\section*{Premises and conventions}

Consider a finite system of nonrelativistic electrons around fixed nuclei. Potentials vanish at infinity, so an electron at rest far from the system has zero energy. The electrons are described by orthonormal spin orbitals $\phi_i$ with occupations $0\le f_i\le 1$, which define the one-particle density matrix
\begin{equation}
\hat\gamma=\sum_i f_i\,|\phi_i\rangle\langle\phi_i| .
\label{eq:gamma}
\end{equation}
One orbital, $\phi_a$, has a variable occupation $f_a=f$. The other occupations are fixed at 0 or 1 and add up to $N-1$. Thus $f=1$ is the $N$-electron system and $f=0$ is the system with one electron removed. We use three premises.

\emph{Premise 1.} The energy is a differentiable functional of $\hat\gamma$:
\begin{equation}
\mathcal E[\hat\gamma]=\mathrm{Tr}\,[(\hat t+\hat v)\hat\gamma]+E_{\mathrm H}[n]+E_{\mathrm{xc}}[\hat\gamma],
\qquad
\delta\mathcal E=\mathrm{Tr}\,(\hat h\,\delta\hat\gamma).
\label{eq:functional}
\end{equation}
Here $\hat t$ is the kinetic energy operator, $\hat v$ the external potential, $E_{\mathrm H}$ the classical electrostatic (Hartree) energy of the electron density $n$, and $E_{\mathrm{xc}}$ the exchange-correlation energy. The second relation defines the Hermitian operator $\hat h$, the generalised Kohn--Sham Hamiltonian. The density, its gradient, the kinetic energy density, the Fock exchange energy and the occupations of fixed local orbitals are all determined by $\hat\gamma$. This form therefore covers local (LDA), gradient-corrected (GGA), meta-GGA, hybrid, range-separated and DFT+$U$ functionals.

\emph{Premise 2.} At each $f$ the orbitals are self-consistent in one of two senses. Either (a) they solve $\hat h\phi_i=\varepsilon_i\phi_i$, or (b) they belong to an orthonormal family with a parameter $\zeta$, and $\zeta$ makes the energy stationary. The family itself does not depend on $f$. In both cases the solution is continuously differentiable in $f$ for $0\le f\le1$.

\emph{Premise 3.} The solutions at $f=1$ and $f=0$ are the ground states that the functional gives for $N$ and $N-1$ electrons. The orbital $\phi_a$ is a highest occupied orbital (HOMO) of the first and a lowest unoccupied orbital (LUMO) of the second.

Write $E(f)$ for the self-consistent energy, and let a prime denote $d/df$. Define the orbital energy and the ionisation energy by
\begin{equation}
\varepsilon(f)=\langle\phi_a|\hat h|\phi_a\rangle,
\qquad
I=E(0)-E(1).
\label{eq:defs}
\end{equation}
In case (a), $\varepsilon(f)$ is the eigenvalue $\varepsilon_a$. The quantity $I$ is the total-energy difference of the chosen functional at fixed nuclei, positive when the electron is bound. The chord is the straight line through the two end points of $E(f)$, and the deviation from it is
\begin{equation}
\Delta(f)=E(f)-[(1-f)E(0)+fE(1)]=E(f)-E(0)+If .
\label{eq:delta}
\end{equation}

The Perdew--Parr--Levy--Balduz theorem supplies the reference for $\Delta$. If the ground-state energies of the many-electron Hamiltonian form a convex sequence in the electron number, the lowest energy of a statistical mixture with mean number $N-1+f$ is linear in $f$. Under that condition a nonzero $\Delta$ is an error of the approximation.

\section*{Janak's theorem}

Changing $f$ changes $\hat\gamma$ in two ways: directly through the occupation, and indirectly because every orbital readjusts. Differentiating Eq.~\eqref{eq:gamma} gives
\begin{equation}
\hat\gamma'=|\phi_a\rangle\langle\phi_a|
+\sum_i f_i\left(|\phi_i'\rangle\langle\phi_i|+|\phi_i\rangle\langle\phi_i'|\right).
\end{equation}
By Eq.~\eqref{eq:functional}, $E'=\mathrm{Tr}\,(\hat h\hat\gamma')$, so
\begin{equation}
E'(f)=\varepsilon(f)+W,
\qquad
W=\sum_i f_i\left(\langle\phi_i|\hat h|\phi_i'\rangle+\langle\phi_i'|\hat h|\phi_i\rangle\right).
\end{equation}
The term $W$ is the contribution of orbital relaxation. In case (a), $\hat h$ acting on $\phi_i$ can be replaced by the real number $\varepsilon_i$, which gives
\begin{equation}
W=\sum_i f_i\,\varepsilon_i\,\frac{d}{df}\langle\phi_i|\phi_i\rangle=0,
\end{equation}
because each orbital stays normalised. In case (b) the energy is a function $\mathcal E(f,\zeta)$, and the orbitals change through $\zeta$. Then $W=(\partial\mathcal E/\partial\zeta)\,\zeta'$, which vanishes by stationarity. Both cases give Janak's theorem:
\begin{equation}
\frac{dE}{df}=\varepsilon(f).
\label{eq:janak}
\end{equation}
The orbital energy is the slope of the total energy with respect to the occupation. Integrating from 0 to 1 yields
\begin{equation}
I=-\int_0^1\varepsilon(f)\,df .
\label{eq:integral}
\end{equation}
The ionisation energy is therefore minus the average of the orbital energy over the removal of the electron. A calculation at integer occupation supplies one end value of this integrand.

Relaxation drops out of the slope, but it enters the curvature. In case (b), with subscripts for partial derivatives, $\varepsilon=\mathcal E_f$. Differentiating the condition $\mathcal E_\zeta=0$ along the solution gives $\mathcal E_{f\zeta}+\mathcal E_{\zeta\zeta}\zeta'=0$. For $\mathcal E_{\zeta\zeta}>0$ we can solve for $\zeta'$ and obtain
\begin{equation}
E''=\mathcal E_{ff}+\mathcal E_{f\zeta}\,\zeta'
=\mathcal E_{ff}-\frac{\mathcal E_{f\zeta}^2}{\mathcal E_{\zeta\zeta}} .
\label{eq:relax}
\end{equation}
At such a minimum the curvature cannot exceed its frozen-orbital value $\mathcal E_{ff}$.

\section*{Constant curvature}

In this section we add the premise that $\varepsilon$ is linear in $f$ with slope $C$. By Eq.~\eqref{eq:janak} this means $E''=C$. Write the line as $\varepsilon(f)=\varepsilon(\tfrac12)+C(f-\tfrac12)$. The second term integrates to zero between 0 and 1, so Eq.~\eqref{eq:integral} gives $I=-\varepsilon(\tfrac12)$, and
\begin{equation}
\varepsilon(f)=-I+C\left(f-\tfrac12\right).
\label{eq:linear}
\end{equation}
Setting $f=1$ and $f=0$ and using Premise 3,
\begin{equation}
\varepsilon_{\mathrm{HOMO}}(N)=-I+\frac C2,
\qquad
\varepsilon_{\mathrm{LUMO}}(N-1)=-I-\frac C2 .
\label{eq:ends}
\end{equation}
For $C>0$ the level lies above $-I$ when it is full and below $-I$ by the same amount when it is empty. Integrating Eq.~\eqref{eq:linear} from 0 to $f$ gives
\begin{equation}
E(f)=E(0)-If+\frac C2\,(f^2-f),
\end{equation}
and substitution in Eq.~\eqref{eq:delta} leaves
\begin{equation}
\Delta(f)=-\frac C2\,f(1-f).
\label{eq:bow}
\end{equation}
The deviation is largest in magnitude at half occupation, where it equals $-C/8$. Three consequences follow.

\emph{Delocalisation error.} Take two identical copies of the system, separated so far that their energies are assumed to add, and remove one electron from the pair. Let their occupations be $f$ and $1-f$. Relative to the state with the hole on one copy, the energy is
\begin{equation}
E(f)+E(1-f)-E(0)-E(1)=\Delta(f)+\Delta(1-f)=-Cf(1-f).
\label{eq:pair}
\end{equation}
For $C=0$ all divisions of the hole have the same energy. For $C>0$ the minimum lies at $f=\tfrac12$, so spreading the hole over both copies gains $C/4$: this is the delocalisation error. For $C<0$ the minima lie at the integers, and the hole localises.

\emph{The gap.} Apply the same premises to the addition of an electron, with electron affinity $A=E_N-E_{N+1}$ and constant curvature $C_+$. The second of Eqs.~\eqref{eq:ends} becomes $\varepsilon_{\mathrm{LUMO}}(N)=-A-C_+/2$. Subtracting $\varepsilon_{\mathrm{HOMO}}(N)$ gives
\begin{equation}
\varepsilon_{\mathrm{LUMO}}(N)-\varepsilon_{\mathrm{HOMO}}(N)=(I-A)-\frac{C+C_+}{2}.
\end{equation}
With positive curvatures the orbital gap is smaller than the total-energy gap $I-A$ of the same functional, by the mean of the two curvatures.

\emph{Removing the curvature.} Add the penalty $\tfrac12Uf(1-f)$ to $E(f)$. It vanishes at both integers and leaves $I$ unchanged, while it replaces $C$ by $C-U$ in Eq.~\eqref{eq:bow}. The choice $U=C$ restores the straight line and makes both end slopes equal to $-I$.

\section*{The Slater transition state}

We now drop linearity and assume instead that $\varepsilon$ has two continuous derivatives on $0\le f\le1$. The Slater transition state is the self-consistent solution at half occupation, and its estimate of the ionisation energy is
\begin{equation}
I_{\mathrm{TS}}=-\varepsilon(\tfrac12).
\end{equation}
To find its error, integrate by parts twice on each half of the interval:
\begin{equation}
\int_0^{1/2}\frac{f^2}{2}\,\varepsilon''\,df
=\frac18\varepsilon'(\tfrac12)-\frac12\varepsilon(\tfrac12)+\int_0^{1/2}\varepsilon\,df,
\end{equation}
\begin{equation}
\int_{1/2}^1\frac{(1-f)^2}{2}\,\varepsilon''\,df
=-\frac18\varepsilon'(\tfrac12)-\frac12\varepsilon(\tfrac12)+\int_{1/2}^1\varepsilon\,df .
\end{equation}
In the sum the terms in $\varepsilon'(\tfrac12)$ cancel. With Eq.~\eqref{eq:integral} and $\varepsilon''=E'''$, what remains is
\begin{equation}
I_{\mathrm{TS}}-I=\int_0^1K(f)\,E'''(f)\,df,
\qquad
K(f)=\tfrac12\,[\min(f,1-f)]^2 .
\label{eq:kernel}
\end{equation}
The weight $K$ is nonnegative, and its integral is $\int_0^{1/2}f^2\,df=1/24$. The mean value theorem for integrals then gives, for some $\xi$ between 0 and 1,
\begin{equation}
I=-\varepsilon(\tfrac12)-\frac{E'''(\xi)}{24}.
\end{equation}
A constant curvature, whatever its size, contributes nothing to this error.

If $E$ has five continuous derivatives, expand $E'''$ in Eq.~\eqref{eq:kernel} about $f=\tfrac12$ to first order, with a second-order Lagrange remainder. The linear term integrates to zero because $K$ is symmetric about $\tfrac12$. The remainder carries the weight $\int_0^1\tfrac12K(f)(f-\tfrac12)^2\,df=1/1920$. Hence, for some $\xi_1$ in the interval,
\begin{equation}
I_{\mathrm{TS}}-I=\frac{E'''(\tfrac12)}{24}+\frac{E^{(5)}(\xi_1)}{1920}.
\label{eq:slater}
\end{equation}
The leading error is $1/24$ of the third derivative of the energy at half occupation.

The third derivative also corrects Eqs.~\eqref{eq:ends}. For a curvature that varies, define $C$ as its mean, $C=\int_0^1E''\,df=\varepsilon(1)-\varepsilon(0)$. Then, identically,
\begin{equation}
\varepsilon(1)=-I+\frac C2+S,
\qquad
\varepsilon(0)=-I-\frac C2+S,
\label{eq:shift}
\end{equation}
with $S=I+\tfrac12[\varepsilon(0)+\varepsilon(1)]$. Two integrations by parts with the weight $\tfrac12f(1-f)$, which is nonnegative and has the integral $1/12$, give
\begin{equation}
\int_0^1\frac{f(1-f)}{2}\,\varepsilon''\,df
=\frac{\varepsilon(0)+\varepsilon(1)}{2}-\int_0^1\varepsilon\,df
=S=\frac{E'''(\xi_2)}{12},
\label{eq:S}
\end{equation}
where $\xi_2$ again lies between 0 and 1. Both end levels are displaced by the same amount $S$.

\section*{Illustration: a model of the $1b_1$ ionisation of H$_2$O}

We represent a molecule of the process gas H$_2$O by an assumed model: six electrons in three $p$ orbitals around a point core of assumed charge $Z=6$, which makes the model neutral. The spin-up $p_x$ orbital stands for $1b_1$, with $x$ normal to the molecular plane, and carries the occupation $f$. There are $2+f$ spin-up and 3 spin-down electrons, in total $M=5+f$. The model functional uses spherically averaged spin densities, local exchange and no correlation. All numbers below belong to this model, not to the real molecule.

In Hartree atomic units, take $\phi_x=(\zeta^5/\pi)^{1/2}\,x\,e^{-\zeta r}$, and likewise for $y$ and $z$, with one shared exponent $\zeta$. This is case (b) of Premise 2. Each orbital has the spherically averaged density $\rho$ and, in the variable $s=\zeta r$, the normalised radial distribution $P$:
\begin{equation}
\rho(r)=\frac{\zeta^5}{3\pi}\,r^2e^{-2\zeta r},
\qquad
P(s)=\frac43\,s^4e^{-2s}.
\end{equation}
It follows that $\langle1/r\rangle=\zeta\int_0^\infty P(s)\,ds/s=\zeta/2$. Since $-\tfrac12\nabla^2\phi_x=(2\zeta/r-\zeta^2/2)\phi_x$, the kinetic energy per electron is $\zeta^2/2$. Two spherical shells of unit charge interact with the inverse of the larger radius, so the Hartree energy is $\tfrac12j\zeta M^2$ with
\begin{equation}
j=2\int_0^\infty\frac{P(s)}{s}\int_0^sP(t)\,dt\,ds=\frac{93}{256}.
\end{equation}
The Dirac exchange energy of a spin density $n_\sigma$ is $-\tfrac32(3/4\pi)^{1/3}\int n_\sigma^{4/3}\,d^3r$. For $n_\sigma=N_\sigma\rho$ it equals $-b\zeta N_\sigma^{4/3}$, where
\begin{equation}
b=\frac12\left(\frac4\pi\right)^{2/3}\int_0^\infty s^{14/3}e^{-8s/3}\,ds
=\frac12\left(\frac4\pi\right)^{2/3}\Gamma\!\left(\frac{17}{3}\right)\left(\frac38\right)^{17/3}=0.1555.
\end{equation}
Collecting the terms gives
\begin{equation}
\mathcal E(f,\zeta)=\frac M2\zeta^2-\zeta B,
\qquad
B(f)=\frac{ZM}{2}-\frac{jM^2}{2}+b\left[(2+f)^{4/3}+3^{4/3}\right].
\end{equation}
Here $B>0$ because $Z>6j$. The condition $\mathcal E_\zeta=M\zeta-B=0$ locates the minimum, and $\varepsilon=\mathcal E_f$, so
\begin{equation}
\zeta=\frac BM,
\qquad
E=-\frac{B^2}{2M},
\qquad
\varepsilon=\frac{\zeta^2}{2}-\zeta B',
\end{equation}
with $B'=Z/2-jM+\tfrac43b(2+f)^{1/3}$. Differentiating $E$ directly gives $B^2/(2M^2)-BB'/M$, which equals $\varepsilon$, as Janak's theorem requires. At $f=1$ all six spin orbitals have the same energy, and at $f=0$ the orbital $\phi_a$ is the single empty one, so the labels HOMO and LUMO apply within this orbital set.

Put $D=\mathcal E_{f\zeta}=\zeta-B'$, so that $\zeta'=-D/M$. Equation~\eqref{eq:relax} and its derivative become
\begin{equation}
E''=j\zeta-\frac49\,b\zeta\,(2+f)^{-2/3}-\frac{D^2}{M},
\qquad
E'''=\frac{3DB''}{M}+\frac{3D^2}{M^2}-\zeta B''' .
\end{equation}
At half occupation the Hartree, exchange and relaxation terms of $E''$ are $21.94$, $-2.27$ and $-4.33$~eV. Exchange and relaxation together cancel less than half of the Hartree term, leaving $E''(\tfrac12)=15.34$~eV. The mean curvature is $C=15.31$~eV, and the total-energy difference is $I=10.556$~eV. The table gives the self-consistent solution, with $a_0$ the Bohr radius.

\begin{center}
\begin{tabular}{ccccc}
\hline
$f$ & $\zeta$ ($a_0^{-1}$) & $\varepsilon$ (eV) & $\Delta$ (eV) & $-\tfrac12Cf(1-f)$ (eV)\\
\hline
0 & $2.305$ & $-18.342$ & 0 & 0\\
1/4 & $2.262$ & $-14.373$ & $-1.449$ & $-1.436$\\
1/2 & $2.219$ & $-10.492$ & $-1.916$ & $-1.914$\\
3/4 & $2.177$ & $-6.707$ & $-1.424$ & $-1.436$\\
1 & $2.134$ & $-3.028$ & 0 & 0\\
\hline
\end{tabular}
\end{center}

The parabola of Eq.~\eqref{eq:bow} reproduces $\Delta$ within 2 per cent at the three interior points. The deviation is negative, so the model has a delocalisation error. Two distant copies lower their energy by $-2\Delta(\tfrac12)=3.83$~eV when they share a hole equally, compared with $C/4=3.83$~eV from Eq.~\eqref{eq:pair}.

Equations~\eqref{eq:ends} predict $\varepsilon_{\mathrm{HOMO}}(N)=-2.899$~eV and $\varepsilon_{\mathrm{LUMO}}(N-1)=-18.213$~eV. The tabulated end values differ from both by the common shift $S=-0.128$~eV of Eq.~\eqref{eq:shift}. Evaluating the third derivative in Eq.~\eqref{eq:S} at half occupation, where $E'''=-1.56$~eV, estimates this shift as $-0.130$~eV.

The transition state gives $I_{\mathrm{TS}}=10.492$~eV, with the error $I_{\mathrm{TS}}-I=-0.0646$~eV. The leading term of Eq.~\eqref{eq:slater}, $E'''(\tfrac12)/24=-0.0649$~eV, matches that error within 1 per cent. The estimate $-\varepsilon_{\mathrm{HOMO}}(N)$ falls short of $I$ by $7.53$~eV, so in this model moving from full to half occupation reduces the error in the ionisation energy by a factor of more than a hundred.

Why does half occupation do so much better than full occupation? The figure shows $\varepsilon(f)$ of the model with $Z=6$, which rises by $C=15.31$~eV between the empty and the full orbital but stays close to the straight line of Eq.~\eqref{eq:linear}. By Eq.~\eqref{eq:integral} its average is $-I$, and a nearly straight line passes through its average almost at the midpoint, whereas both ends miss it by about $C/2$.

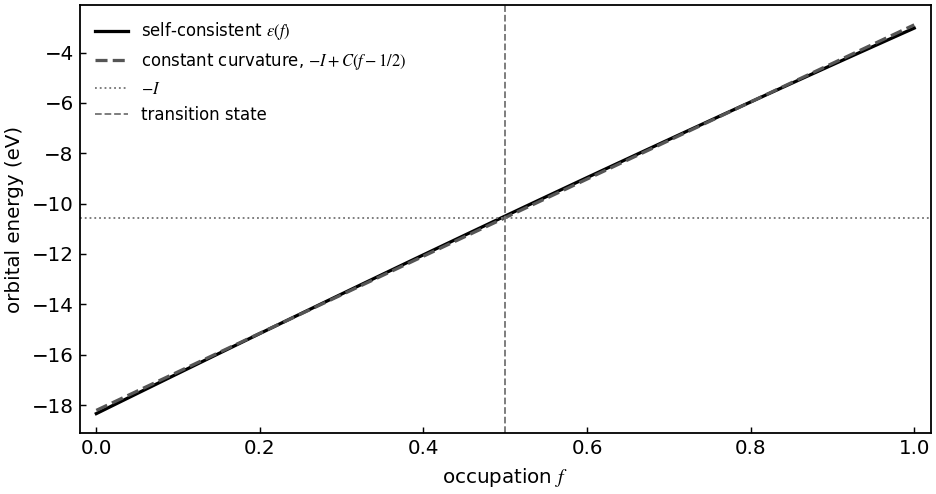

